# Margin comments on the Azzam relation

**The line under comment.** For a plane wave striking a plane interface at angle $\theta$,

$$r_p=\frac{r_s\,(r_s-\cos2\theta)}{1-r_s\cos2\theta},\qquad r_p=r_s^2\ \text{ and }\ R_p=R_s^2\ \text{ at }\theta=\pi/4 .$$

Both media are isotropic, homogeneous and nonmagnetic. The incidence medium is transparent with real index $n_0$; the second has index $N=n+ik$ with $n>0$, $k\ge0$, for fields varying as $e^{-i\omega t}$. The angle satisfies $0\le\theta<\pi/2$.

**Comment 1: which sign of $r_p$?** Write $\varepsilon=(N/n_0)^2$, $c=\cos\theta$, $s=\sin\theta$ and $q=\sqrt{\varepsilon-s^2}$, with the root in the first quadrant. Let $r_s$ be the ratio of reflected to incident electric amplitude along the normal to the plane of incidence, and $r_p$ the same ratio for the magnetic amplitude. Continuity of the tangential fields gives

$$r_s=\frac{c-q}{c+q},\qquad r_p=\frac{\varepsilon c-q}{\varepsilon c+q}.$$

At normal incidence $r_p=-r_s$. With the opposite sign of $r_p$, the special case reads $r_p=-r_s^2$, while $R_p=R_s^2$ stays as it is.

**Comment 2: where did the refractive index go?** It is eliminated. Put $u=q/c$. The first formula gives $u=(1-r_s)/(1+r_s)$, and the definition of $q$ gives $\varepsilon=c^2u^2+s^2$. Then

$$r_p=\frac{c^2u^2+s^2-u}{c^2u^2+s^2+u}.$$

Multiply above and below by $(1+r_s)^2$. Since $c^2+s^2=1$ and $c^2-s^2=\cos2\theta$,

$$c^2(1-r_s)^2+s^2(1+r_s)^2=1+r_s^2-2r_s\cos2\theta .$$

Subtracting $1-r_s^2$ gives the numerator $2r_s(r_s-\cos2\theta)$; adding it gives the denominator $2(1-r_s\cos2\theta)$. Their ratio is the relation.

**Comment 3: why does absorption do no harm?** No step took a complex conjugate or assumed a real $\varepsilon$. At $\theta=\pi/4$ the cosine vanishes and $r_p=r_s^2$ holds between complex numbers. Taking moduli gives $R_p=|r_s|^4=R_s^2$; taking phases gives $\arg r_p=2\arg r_s$, up to a multiple of $2\pi$.

## A question of response

A bare, absorbing model semiconductor lies in an ambient with $n_0=1$. Light of vacuum wavelength 405 nm arrives at 45°. The assumed index at this wavelength has $n=$ 5.4 and $k=$ 0.3. One condition is changed at a time:

- **A.** The angle of incidence is shifted by $\delta$.
- **B.** The ambient becomes a transparent liquid of assumed index 1.33, with the angle inside the liquid kept at 45°.
- **C.** The extinction coefficient rises to an assumed 0.6.

How do $Q=R_p/R_s^2$ and the two reflectances respond?

**Comment 4: the starting point.** The model gives $R_s=$ 0.589 and $R_p=$ 0.347, hence $Q=1$. The real part of $r_s$ is −0.767 and its imaginary part is −0.0116.

### First by reasoning

**Comment 5: change A breaks the square law at first order.** With $\theta=\pi/4+\delta$ one has $\cos2\theta=-\sin2\delta$, so

$$Q=\left|\frac{1+\sin2\delta/r_s}{1+r_s\sin2\delta}\right|^2,\qquad \left.\frac{dQ}{d\delta}\right|_{0}=4\,\mathrm{Re}\!\left(\frac1{r_s}-r_s\right)=4\,\mathrm{Re}(r_s)\left(\frac1{R_s}-1\right).$$

In the first expression $r_s$ belongs to the shifted angle. Its own variation drops out of the slope, because $r_s$ enters multiplied by $\sin2\delta$, which vanishes at $\delta=0$.

The sign follows from two inequalities. First, $|c+q|^2-|c-q|^2=4c\,\mathrm{Re}\,q>0$, so $R_s<1$. Second, $\mathrm{Re}\,r_s=(c^2-|q|^2)/|c+q|^2$, and $|q|^2\ge|\varepsilon|-s^2>c^2$ when $|\varepsilon|>1$, so $\mathrm{Re}\,r_s<0$. The slope is therefore negative: a small increase of the angle lowers $Q$, and a small decrease raises it. Its size is −3.74 percent per degree.

**Comment 6: changes B and C leave $Q$ alone.** Both alter $\varepsilon$ at fixed $\theta=\pi/4$, so $Q=1$ before and after. Hence

$$\frac{R_p'}{R_p}=\left(\frac{R_s'}{R_s}\right)^2,$$

where primes mark the changed state. Both reflectances move in the same direction, and the logarithmic change of $R_p$ is twice that of $R_s$.

**Comment 7: which direction, and how far?** At $\theta=\pi/4$, $u=\sqrt{2\varepsilon-1}$ and $r_s=(1-u)/(1+u)$. From $u\,du=d\varepsilon$ and $u^2-1=2(\varepsilon-1)$,

$$d\ln r_s=\frac{2\,du}{u^2-1}=\frac{d\varepsilon}{u(\varepsilon-1)},\qquad d\ln R_s=2\,\mathrm{Re}\,\frac{d\varepsilon}{u(\varepsilon-1)} .$$

*Change B.* Here $d\varepsilon=-2\varepsilon\,d\ln n_0$, so

$$\frac{d\ln R_s}{d\ln n_0}=-4\,\mathrm{Re}\,\frac{\varepsilon}{u(\varepsilon-1)} .$$

Throughout this change $\mathrm{Re}\,\varepsilon>3$. Thus $\varepsilon/(\varepsilon-1)=1+1/(\varepsilon-1)$ differs from 1 by less than $1/2$, and its phase is below $\pi/6$ in magnitude. The phase of $u$ is below $\pi/4$, since $\mathrm{Re}\,u^2>0$. The quotient's phase stays below $\pi/2$ in magnitude, its real part is positive, and $R_s$ falls.

*Change C.* Here $n_0=1$ and $d\varepsilon=2iN\,dk$, so

$$\frac{d\ln R_s}{dk}=-4\,\mathrm{Im}\,\frac{N}{u(\varepsilon-1)} .$$

With $k>0$ and $\mathrm{Re}\,\varepsilon>1$, the phase of $1/(\varepsilon-1)$ lies between $-\pi/2$ and 0. So does that of $N/u$, because $(N/u)^2=1/(2-1/\varepsilon)$ has negative imaginary part and $N$ and $u$ both lie in the first quadrant. The product has a phase between $-\pi$ and 0, its imaginary part is negative, and $R_s$ rises. At $k=0$ the slope vanishes, since every factor is then real.

For the sizes, take each slope at the middle of its step: at $\ln n_0$ halfway for B and at $k$ halfway for C. The slopes are −0.638 and 0.0174. Multiplication by the step in $\ln n_0$ or $k$ gives the predicted $\Delta\ln R_s$; doubling it gives $\Delta\ln R_p$. Exponentiation turns these into relative changes.

### Then by calculation

**Comment 8: the angle.** The prediction is the slope at $\delta=0$ times $\delta$. The full value comes from both Fresnel formulas at the shifted angle.

| Shift $\delta$ | Predicted $Q-1$ (percent) | Full $Q-1$ (percent) |
|---|---:|---:|
| +1° | −3.74 | −3.74 |
| −1° | 3.74 | 3.74 |
| +3° | −11.2 | −11.2 |

**Comment 9: the media.** The full values again come from the separate Fresnel formulas.

| Change | Quantity | Predicted change (percent) | Full change (percent) |
|---|---|---:|---:|
| B, liquid ambient | $R_s$ | −16.6 | −16.7 |
| B, liquid ambient | $R_p$ | −30.5 | −30.6 |
| C, larger $k$ | $R_s$ | 0.522 | 0.521 |
| C, larger $k$ | $R_p$ | 1.05 | 1.05 |

**Comment 10: what the answer separates.** Within the stated premises, a departure of $Q$ from 1 cannot come from a change of $n$, $k$ or $n_0$ at $\theta=\pi/4$. A small angular shift does produce one, with the sign and slope of Comment 5. The reflectances themselves respond to the media, and $R_p$ carries twice the logarithmic response of $R_s$.

At which angle does the ambient drop out of $Q$? The plot shows $Q$ against $\theta$ for the semiconductor with $n=$ 5.4 and $k=$ 0.3 held fixed, once bare with $n_0=1$ and once in the liquid with $n_0=$ 1.33. The two curves cross at 45°, where both equal 1; on either side they separate, and the liquid gives the steeper fall.

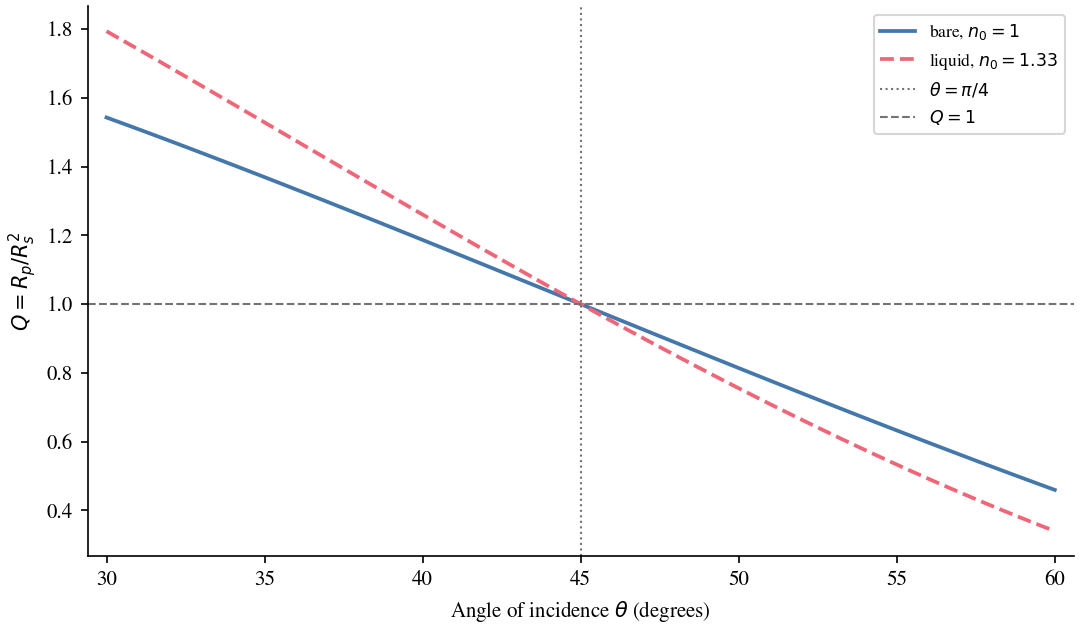

